## Optimum pH for complementary ceria–silica surface sites

### Model and result

Consider a model of calcined ceria particles polishing an oxide film deposited from tetraethyl orthosilicate (TEOS). Each surface carries one kind of hydroxyl site. Each site has two states, related by the exchange of one proton with the slurry:

$$
\equiv\!\mathrm{SiOH}\;\rightleftharpoons\;\equiv\!\mathrm{SiO^-}+\mathrm{H^+}\quad(K_{\rm Si}),
\qquad
\equiv\!\mathrm{CeOH_2^+}\;\rightleftharpoons\;\equiv\!\mathrm{CeOH}+\mathrm{H^+}\quad(K_{\rm Ce}).
$$

Both acid constants refer to the loss of a proton, so $K_{\rm Ce}$ belongs to the protonated ceria hydroxyl. They are dimensionless, with $\mathrm pK=-\log_{10}K$. We take each to be independent of pH, of coverage and of the state of the other site. The slurry is a reservoir at uniform temperature $T$ with proton activity $a=10^{-\mathrm{pH}}$.

The mechanistic premise is that removal needs an encounter between one silanolate, $\mathrm{SiO^-}$, and one protonated ceria hydroxyl, $\mathrm{CeOH_2^+}$. Call such a pair *active*. Sliding brings sites together at a frequency taken proportional to the pressure $p$ and the sliding speed $v$, whatever their protonation states. Each active encounter removes the same mean volume of oxide, and other encounters remove none. If $\Phi$ is the probability that a pair is active, the thickness removed per unit time is

$$
R=\kappa\,p\,v\,\Phi. \tag{1}
$$

The coefficient $\kappa$ contains the site densities, the contact area and the yield of an active encounter, and is taken independent of pH. Proton exchange is taken to be fast enough that removal leaves the sites in equilibrium with the slurry. At fixed $p$, $v$ and $T$, maximising $R$ then means maximising $\Phi$. We shall show in two ways that the maximum has the position and height

$$
\mathrm{pH}^*=\frac{\mathrm pK_{\rm Si}+\mathrm pK_{\rm Ce}}{2},
\qquad
\Phi_{\max}=\left[1+10^{(\mathrm pK_{\rm Si}-\mathrm pK_{\rm Ce})/2}\right]^{-2}. \tag{2}
$$

Throughout we abbreviate

$$
r=10^{(\mathrm pK_{\rm Si}-\mathrm pK_{\rm Ce})/2}=\sqrt{K_{\rm Ce}/K_{\rm Si}}.
$$

### First derivation: mass action and differentiation

Treat the two surfaces separately, and let square brackets denote numbers of sites per unit area. For sites that mix ideally, the law of mass action reads

$$
K_{\rm Si}=\frac{a\,[\mathrm{SiO^-}]}{[\mathrm{SiOH}]},
\qquad
K_{\rm Ce}=\frac{a\,[\mathrm{CeOH}]}{[\mathrm{CeOH_2^+}]}.
$$

Let $\theta_{\rm Si}$ be the fraction of silica sites that are deprotonated and $\theta_{\rm Ce}$ the fraction of ceria sites that are protonated. Since each site has two states, $K_{\rm Si}=a\theta_{\rm Si}/(1-\theta_{\rm Si})$ and $K_{\rm Ce}=a(1-\theta_{\rm Ce})/\theta_{\rm Ce}$. Solving for the fractions gives

$$
\theta_{\rm Si}=\frac{K_{\rm Si}}{K_{\rm Si}+a}=\frac{1}{1+10^{\mathrm pK_{\rm Si}-\mathrm{pH}}},
\qquad
\theta_{\rm Ce}=\frac{a}{a+K_{\rm Ce}}=\frac{1}{1+10^{\mathrm{pH}-\mathrm pK_{\rm Ce}}}. \tag{3}
$$

An encounter draws one site at random from each surface. The two draws are independent, so $\Phi$ is the site product $\theta_{\rm Si}\theta_{\rm Ce}$.

Differentiating (3) gives

$$
\frac{d\ln\theta_{\rm Si}}{d\,\mathrm{pH}}=(\ln10)(1-\theta_{\rm Si}),
\qquad
\frac{d\ln\theta_{\rm Ce}}{d\,\mathrm{pH}}=-(\ln10)(1-\theta_{\rm Ce}). \tag{4}
$$

Raising the pH thus creates silanolate and destroys protonated ceria hydroxyl. The sum of the two slopes is

$$
\frac{d\ln\Phi}{d\,\mathrm{pH}}=(\ln10)(\theta_{\rm Ce}-\theta_{\rm Si}), \tag{5}
$$

and a second differentiation, again using (4), gives

$$
\frac{d^2\ln\Phi}{d\,\mathrm{pH}^2}=-(\ln10)^2\left[\theta_{\rm Si}(1-\theta_{\rm Si})+\theta_{\rm Ce}(1-\theta_{\rm Ce})\right]<0.
$$

Hence $\ln\Phi$ is strictly concave, and a stationary point is its unique global maximum. By (5) that point has $\theta_{\rm Si}=\theta_{\rm Ce}$, which by (3) requires

$$
\mathrm pK_{\rm Si}-\mathrm{pH}^*=\mathrm{pH}^*-\mathrm pK_{\rm Ce}.
$$

The optimum is therefore the mean of the two $\mathrm pK$ values. There both exponents in (3) equal $(\mathrm pK_{\rm Si}-\mathrm pK_{\rm Ce})/2$, so both fractions equal $1/(1+r)$. Their product is $\Phi_{\max}=(1+r)^{-2}$, which completes the proof of (2).

### Second derivation: the pair ensemble and an inequality

Now treat one silica site and one ceria site together as a single open system. It exchanges protons with a reservoir of chemical potential $\mu=\mu^\circ+k_BT\ln a$, where $\mu^\circ$ is the standard value. In the grand canonical ensemble, a state with $n$ exchangeable protons and free energy $G$ has the weight $\exp[-(G-n\mu)/k_BT]$.

Measure $G$ from the state with $n=0$. Let binding a proton to site $i$ (Si or Ce) add the free energy $g_i$, and let the two contributions be additive. With

$$
q_i=\exp\left[-\frac{g_i-\mu^\circ}{k_BT}\right],
$$

the four states of the pair have the following weights.

| State | Silica site | Ceria site | $n$ | Weight |
|---|---|---|---|---|
| 0 | $\mathrm{SiO^-}$ | $\mathrm{CeOH}$ | 0 | $1$ |
| N (neutral sites) | $\mathrm{SiOH}$ | $\mathrm{CeOH}$ | 1 | $aq_{\rm Si}$ |
| A (active) | $\mathrm{SiO^-}$ | $\mathrm{CeOH_2^+}$ | 1 | $aq_{\rm Ce}$ |
| 2 | $\mathrm{SiOH}$ | $\mathrm{CeOH_2^+}$ | 2 | $a^2q_{\rm Si}q_{\rm Ce}$ |

An isolated site has the weights $1$ and $aq_i$, so its two forms are equally probable at $a=1/q_i$. The activity at which this happens is its acid constant. Hence $q_i=1/K_i$ and $q_{\rm Si}/q_{\rm Ce}=r^2$.

The grand partition function $\Xi$ is the sum of the four weights, and the probability of state A is $\Phi=aq_{\rm Ce}/\Xi$. Its reciprocal is

$$
\frac1\Phi=1+r^2+\frac{1}{aq_{\rm Ce}}+aq_{\rm Si}. \tag{6}
$$

The four terms belong to the states A, N, 0 and 2, in that order. The term $r^2$ does not depend on pH, because N and A hold the same number of protons. The last two terms vary with pH, but their product is fixed at $r^2$. Completing the square in them gives

$$
\frac1\Phi=(1+r)^2+\left(\sqrt{aq_{\rm Si}}-\frac{1}{\sqrt{aq_{\rm Ce}}}\right)^2\;\ge\;(1+r)^2. \tag{7}
$$

So $\Phi\le(1+r)^{-2}$ at every pH. The bound is reached where the last bracket vanishes, at

$$
a^*=\frac{1}{\sqrt{q_{\rm Si}q_{\rm Ce}}}=\sqrt{K_{\rm Si}K_{\rm Ce}}.
$$

Taking the negative decimal logarithm gives the $\mathrm{pH}^*$ of (2), and the attained bound is the $\Phi_{\max}$ of (2).

At $a^*$ the states 0 and 2 are equally probable. The formal charge of the pair is $(n-1)e$, with $e$ the elementary charge, so the optimum is the pH at which the mean charge of the pair vanishes. In the variables of the first derivation this mean charge is $e(\theta_{\rm Ce}-\theta_{\rm Si})$, and the same condition is the vanishing of (5).

### What each route assumes

**Shared premises.** Both routes use one kind of two-state site on each surface, proton equilibrium with one reservoir, acid constants that do not vary with pH, and the rate law (1). The constancy of $\kappa$ is needed to carry the optimum from $\Phi$ to $R$: at $\mathrm{pH}^*$ the slope of $\ln R$ equals that of $\ln\kappa$.

**The mass-action route** assumes ideal mixing on each surface and statistically independent sites in an encounter. It needs no description of the pair as a thermodynamic system. Its differentiation step shows where the constancy of the acid constants enters.

Let surface $i$ have the electrostatic potential $\psi_i$ relative to the bulk slurry. The proton activity at that surface is $a\exp(-e\psi_i/k_BT)$. Mass action with an intrinsic constant $K_i^0$ then reproduces (3) with

$$
\mathrm pK_i=\mathrm pK_i^0-\frac{e\psi_i}{k_BT\ln10}.
$$

Potentials that do not vary with pH are absorbed into the constants, and (2) stands. If they vary, the chain rule replaces (5) by

$$
\frac{d\ln\Phi}{d\,\mathrm{pH}}=(\ln10)\left[s_{\rm Si}(1-\theta_{\rm Si})-s_{\rm Ce}(1-\theta_{\rm Ce})\right],
\qquad
s_i=1+\frac{e}{k_BT\ln10}\frac{d\psi_i}{d\,\mathrm{pH}}.
$$

The point of equal fractions is then stationary if $s_{\rm Si}=s_{\rm Ce}$, and is not stationary otherwise.

**The ensemble route** assumes a Gibbs distribution over the four pair states and additive binding free energies. Statistical independence is here a consequence, since additivity makes the partition function factorise as $\Xi=(1+aq_{\rm Si})(1+aq_{\rm Ce})$.

To see what additivity contributes, give each state $j$ a pH-independent interaction free energy $W_j$, and let the pair stay together long enough to equilibrate. Each weight is multiplied by $w_j=\exp(-W_j/k_BT)$, while the $K_i$ remain those of the isolated sites. Equation (6) becomes

$$
\frac{w_{\rm A}}{\Phi}=w_{\rm A}+w_{\rm N}r^2+\frac{w_0}{aq_{\rm Ce}}+w_2\,aq_{\rm Si}.
$$

The last two terms have the fixed product $w_0w_2r^2$. Completing the square as in (7) gives

$$
\mathrm{pH}^*=\frac{\mathrm pK_{\rm Si}+\mathrm pK_{\rm Ce}}{2}+\frac12\log_{10}\frac{w_2}{w_0},
\qquad
\Phi_{\max}=\frac{w_{\rm A}}{w_{\rm A}+w_{\rm N}r^2+2r\sqrt{w_0w_2}}. \tag{8}
$$

The midpoint rule therefore holds under the condition $W_0=W_2$, whatever the values of $W_{\rm A}$ and $W_{\rm N}$. In particular, an attraction confined to the oppositely charged sites of state A raises the peak without moving it.

### Shape of the peak and a model example

Return to independent sites and put $u=(\ln10)(\mathrm{pH}-\mathrm{pH}^*)$. The last two terms of (6) become $r\exp(u)$ and $r\exp(-u)$, so that

$$
\Phi=\frac{1}{1+r^2+2r\cosh u}. \tag{9}
$$

The peak is symmetric in pH. Setting $\Phi=\Phi_{\max}/2$ gives its full width at half maximum,

$$
\Delta\mathrm{pH}=\frac{2}{\ln10}\operatorname{arcosh}\left(2+\frac{r+r^{-1}}{2}\right).
$$

Exchanging the two $\mathrm pK$ values replaces $r$ by $1/r$ and multiplies (9) by the constant $r^2$. A rate curve normalised to its maximum thus fixes the two values, but does not tell which belongs to which surface.

For the model, assume $\mathrm pK_{\rm Si}$ = 7.0 and $\mathrm pK_{\rm Ce}$ = 6.0. The optimum lies at pH 6.5, the maximum site product is 0.0577, and the width is 1.73 pH units. Equation (3) gives these values:

| pH | $\theta_{\rm Si}$ | $\theta_{\rm Ce}$ | $\Phi$ | $R/R_{\max}$ |
|---|---|---|---|---|
| 4.5 | 0.00315 | 0.969 | 0.00306 | 0.0529 |
| 5.5 | 0.0307 | 0.760 | 0.0233 | 0.403 |
| 6.5 | 0.240 | 0.240 | 0.0577 | 1 |
| 7.5 | 0.760 | 0.0307 | 0.0233 | 0.403 |
| 8.5 | 0.969 | 0.00315 | 0.00306 | 0.0529 |

With an assumed $\kappa$ of 2.0 × 10⁻¹² Pa$^{-1}$, a pressure of 20 kPa and a speed of 1 m/s, the model's peak removal rate from (1) is 2.31 nm/s. If an assumed attraction lowers the free energy of state A by 50 meV at 298 K and leaves the other states unchanged, then $w_{\rm A}$ = 7.01. By (8) the maximum active fraction rises to 0.300, while the optimum stays at pH 6.5.

The midpoint rule of (2) and (8) can be seen by plotting the isolated-site fractions (3) and $\Phi$ against pH on a logarithmic scale, for $\mathrm pK_{\rm Si}$ = 7.0 and $\mathrm pK_{\rm Ce}$ = 6.0. The rising $\theta_{\rm Si}$ crosses the falling $\theta_{\rm Ce}$ at pH 6.5, where their product has its symmetric peak. With the attraction of 50 meV in state A at 298 K, the curve of $\Phi$ lies higher at every pH, but its peak remains at the pH of that crossing.

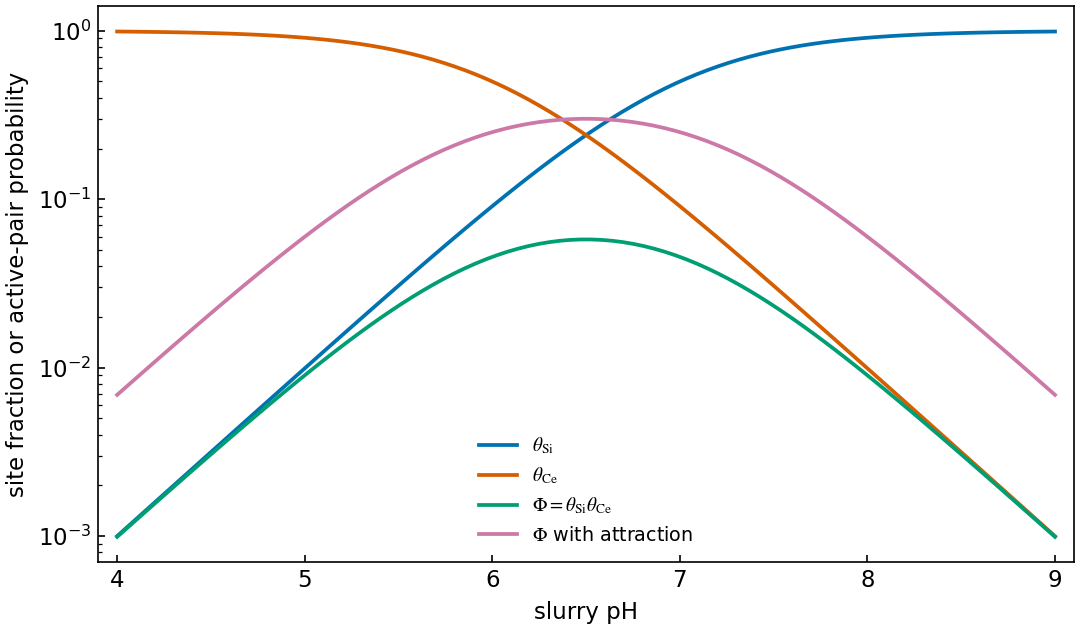

